\section*{How the half-select limit of a selector-free phase-change array responds to its operating conditions}

\subsection*{The question}

A square crossbar of $N$ word lines and $N$ bit lines has a phase-change cell at every crossing and no separate selector. The cell material is Ge$_2$Sb$_2$Te$_5$, represented here by a model cell whose off current is
\begin{equation}
I(V)=I_0\sinh\!\left(\frac{V}{V_0}\right). \label{eq:law}
\end{equation}
The selected cell receives $V=0.8$ V, and the voltage scale is assumed to be $V_0=0.1$ V. The total half-selected leakage may be at most a fraction $\eta=0.5$ of the selected off current $I(V)$. All numerical results below belong to this model.

Starting from this reference, one condition is changed at a time:
\begin{itemize}
\item[A.] The prefactor $I_0$ of every cell doubles.
\item[B.] The selected voltage rises from 0.8 V to 0.9 V.
\item[C.] The whole array warms from 300 K to 360 K, with $V$ fixed. The assumed value of $V_0$ above refers to 300 K.
\item[D.] The common potential of all unselected lines moves away from $V/2$ by 50 mV, upward or downward.
\item[E.] The operating point is rescaled: $V$ and $V_0$ both rise by 25 percent.
\end{itemize}
For each change, does the permitted array become larger or smaller, and by what factor?

\subsection*{Premises and the size limit}

Every cell is in the off state and obeys Eq.~\eqref{eq:law} with the same $I_0>0$ and $V_0>0$ at every voltage used. The lines have no resistance. In the $V/2$ scheme the selected word line is at $V$, the selected bit line is at zero, and all other lines are at $V/2$.

A cell between two unselected lines then has zero voltage and carries no current. The selected word line has $N-1$ half-selected cells, and so does the selected bit line. Each of these $2(N-1)$ cells has the voltage $V/2$. Total half-selected leakage means the sum of their currents over both lines:
\begin{equation}
I_{\mathrm{half}}=2(N-1)I_0\sinh u,\qquad u=\frac{V}{2V_0}. \label{eq:half}
\end{equation}
The selected off current is
\begin{equation}
I(V)=I_0\sinh 2u=2I_0\sinh u\,\cosh u .
\end{equation}
Dividing the two gives the leakage fraction
\begin{equation}
\frac{I_{\mathrm{half}}}{I(V)}=\frac{N-1}{\cosh u}. \label{eq:fraction}
\end{equation}
The factor 2 from the two lines cancels the factor 2 from the double-argument formula. The fraction is at most $\eta$ if and only if
\begin{equation}
N-1\le \Lambda,\qquad \Lambda=\eta\cosh\!\left(\frac{V}{2V_0}\right). \label{eq:limit}
\end{equation}
Since $N$ is an integer, the largest permitted array has
\begin{equation}
N_{\max}=1+\lfloor\Lambda\rfloor . \label{eq:nmax}
\end{equation}

\subsection*{A rule for sizes}

Equation~\eqref{eq:limit} contains $V$ and $V_0$ through the single variable $u$. To see how strongly $\Lambda$ responds to $u$, take the derivative
\begin{equation}
\frac{d\ln\Lambda}{du}=\tanh u .
\end{equation}
For $0<u_1<u_2$, the function $\tanh u$ lies between $\tanh u_1$ and 1 throughout the interval. Integration from $u_1$ to $u_2$ therefore gives
\begin{equation}
e^{(u_2-u_1)\tanh u_1}<\frac{\cosh u_2}{\cosh u_1}<e^{u_2-u_1}. \label{eq:bracket}
\end{equation}
The absolute shift of $u$ thus sets an upper bound on the factor by which $\Lambda$ grows. A relative change $r$ of the voltage shifts $u$ by $ur$. Both the size of this shift and the slope $\tanh u$ increase with $u$, so the same percentage acts more strongly when $u$ is larger. At the reference point, $u=4.0$.

\subsection*{Prediction by reasoning}

\paragraph{A. Larger prefactor.} Doubling $I_0$ doubles the leakage of every half-selected cell and also doubles the selected current. Their ratio stays the same. The limit does not move, although the absolute leakage doubles.

\paragraph{B. Higher selected voltage.} Every half-selected cell receives more voltage, so the leakage rises. The selected cell, however, receives twice the voltage increase of a half-selected cell. Equation~\eqref{eq:fraction} settles the competition: $\cosh u$ increases with $u>0$, so the leakage fraction falls and the permitted array grows.

For the size, $u$ rises by $1/2$. By Eq.~\eqref{eq:bracket}, $\Lambda$ grows by a factor below $e^{1/2}$. This is less than 2, because $e<4$. The limit rises but does not double.

\paragraph{C. Higher temperature.} A model for the temperature dependence is needed. Let carriers cross a barrier of energy $E_b$ by thermal activation. The voltage lowers the barrier for forward crossings by $\lambda qV$ and raises it for backward crossings by the same amount, where $q$ is the elementary charge and $\lambda$ is an assumed temperature-independent fraction. With equal prefactors in both directions, the net current is proportional to
\begin{equation}
e^{-(E_b-\lambda qV)/k_BT}-e^{-(E_b+\lambda qV)/k_BT}
=2e^{-E_b/k_BT}\sinh\!\left(\frac{\lambda qV}{k_BT}\right). \label{eq:hop}
\end{equation}
Comparison with Eq.~\eqref{eq:law} gives
\begin{equation}
V_0=\frac{k_BT}{\lambda q}. \label{eq:v0t}
\end{equation}
Heating therefore raises $V_0$ in proportion to $T$. It also changes $I_0$, but answer A shows that a common change of $I_0$ cancels. What remains is a smaller $u$: the current--voltage curve is less steep on the scale of the applied voltage, and the half-selected cells carry a larger share relative to the selected cell. The permitted array shrinks.

For the size, $u$ falls by $2/3$. The upper bound in Eq.~\eqref{eq:bracket}, read from the hot state to the reference state, shows that $\Lambda$ keeps more than the fraction $e^{-2/3}$ of its former value. This exceeds $1/2$, because $e^2<8$. The limit falls, but by less than half.

\paragraph{D. Unselected lines off centre.} Put all unselected lines at $V/2+\delta$, with $|\delta|<V/2$. Cells between unselected lines still have zero voltage. Half-selected cells on the selected word line now have $V/2-\delta$, and those on the selected bit line have $V/2+\delta$. One group leaks less and the other leaks more.

To first order in $\delta$ the two changes cancel. They do not cancel fully, because $\sinh$ is convex for positive arguments: the gain on one line exceeds the loss on the other. The total leakage rises for either sign of $\delta$, while the selected current is unchanged. The permitted array shrinks in both cases.

For the size, put $d=\delta/V_0$ and add one cell from each line:
\begin{equation}
\sinh(u-d)+\sinh(u+d)=2\sinh u\,\cosh d . \label{eq:offcentre}
\end{equation}
The leakage is multiplied by $\cosh d$, so the limit becomes
\begin{equation}
\Lambda_\delta=\frac{\eta\cosh u}{\cosh d}. \label{eq:lamdelta}
\end{equation}
The power series of $\cosh d$ has positive terms $d^{2k}/(2k)!$, and $(2k)!\ge 2^k$. Hence, for $0<d^2<2$,
\begin{equation}
1+\frac{d^2}{2}<\cosh d<\frac{1}{1-d^2/2}. \label{eq:coshbounds}
\end{equation}
Here $|d|=1/2$, so the limit retains between $7/8$ and $8/9$ of its reference value.

\paragraph{E. Common scaling.} Raising $V$ and $V_0$ by the same factor leaves $u$ unchanged. The limit does not move.

\subsection*{Calculation}

At the reference point Eq.~\eqref{eq:limit} gives $\Lambda=13.7$. Equation~\eqref{eq:nmax} then permits $N_{\max}=14$.

For B, the new value is $u=4.5$. The half-selected current per cell rises by a factor 1.65, while the selected current rises by a factor 2.72. The second factor divided by the first is the gain in $\Lambda$, namely 1.65.

For C, Eq.~\eqref{eq:v0t} gives
\begin{equation}
V_0(360\ \mathrm{K})=V_0(300\ \mathrm{K})\,\frac{360}{300}=0.120\ \mathrm{V},
\end{equation}
and therefore $u=3.33$. For D, the divisor in Eq.~\eqref{eq:lamdelta} is $\cosh d=1.13$ for both signs of $\delta$. The results are:

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $\Lambda$ & $N_{\max}$ & $\Lambda/\Lambda_{\mathrm{ref}}$\\
\hline
Reference & 13.7 & 14 & 1\\
A. $I_0$ doubled & 13.7 & 14 & 1\\
B. $V$ raised & 22.5 & 23 & 1.65\\
C. Array heated & 7.02 & 8 & 0.514\\
D. Lines off centre & 12.1 & 13 & 0.887\\
E. $V$ and $V_0$ scaled & 13.7 & 14 & 1\\
\hline
\end{tabular}
\end{center}

The signs and bounds agree with the reasoning. The factor for $\Lambda$ measures the continuous response; $N_{\max}$ changes in whole steps because of the floor in Eq.~\eqref{eq:nmax}.

How do heating and off-centre lines change the size limit when the selected voltage also varies? The figure shows $\Lambda$ against $V$ on a logarithmic scale, with $\eta=0.5$ and $V_0=0.1$ V at 300 K, for the reference condition, for the array heated to 360 K, and for unselected lines shifted by 50 mV from $V/2$. All three limits rise with $V$, but the off-centre curve stays below the reference by a constant factor, whereas the heated curve falls further behind as $V$ increases.

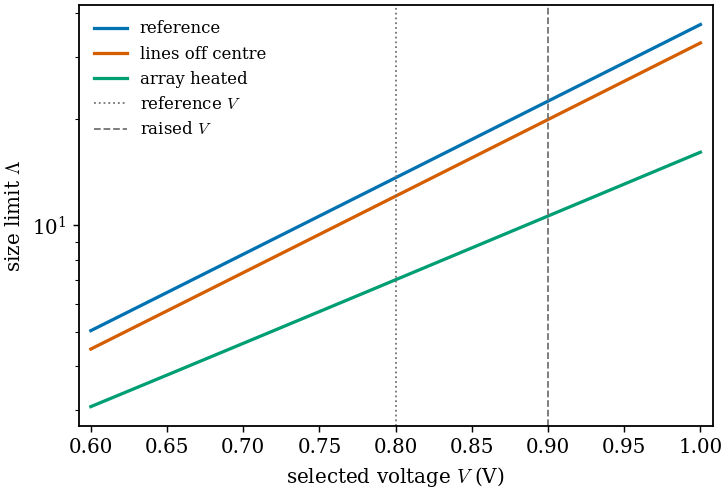

\subsection*{What the response means for a fixed array}

Suppose the array has already been built with the reference size $N=14$. Equation~\eqref{eq:fraction} gives a leakage fraction of 0.476 at 300 K, which meets the requirement. At 360 K the same array has a leakage fraction of 0.926, which violates it.

Answer E supplies the correction. The original $u$ returns if $V$ rises in the same proportion as $V_0$:
\begin{equation}
V(360\ \mathrm{K})=0.8\ \mathrm{V}\times\frac{360}{300}=0.960\ \mathrm{V}.
\end{equation}
Under the stated premise that the cells remain in the off state at this voltage, the leakage fraction returns to 0.476. The absolute currents need not return to their former values, because $I_0$ depends on temperature.

The order of reasoning is the same for each change: first cancel any factor common to all cells, then find the change in $V/V_0$, and finally check whether the half-selected cells still share the same voltage. The first step settles A, the second settles B, C and E, and the third settles D.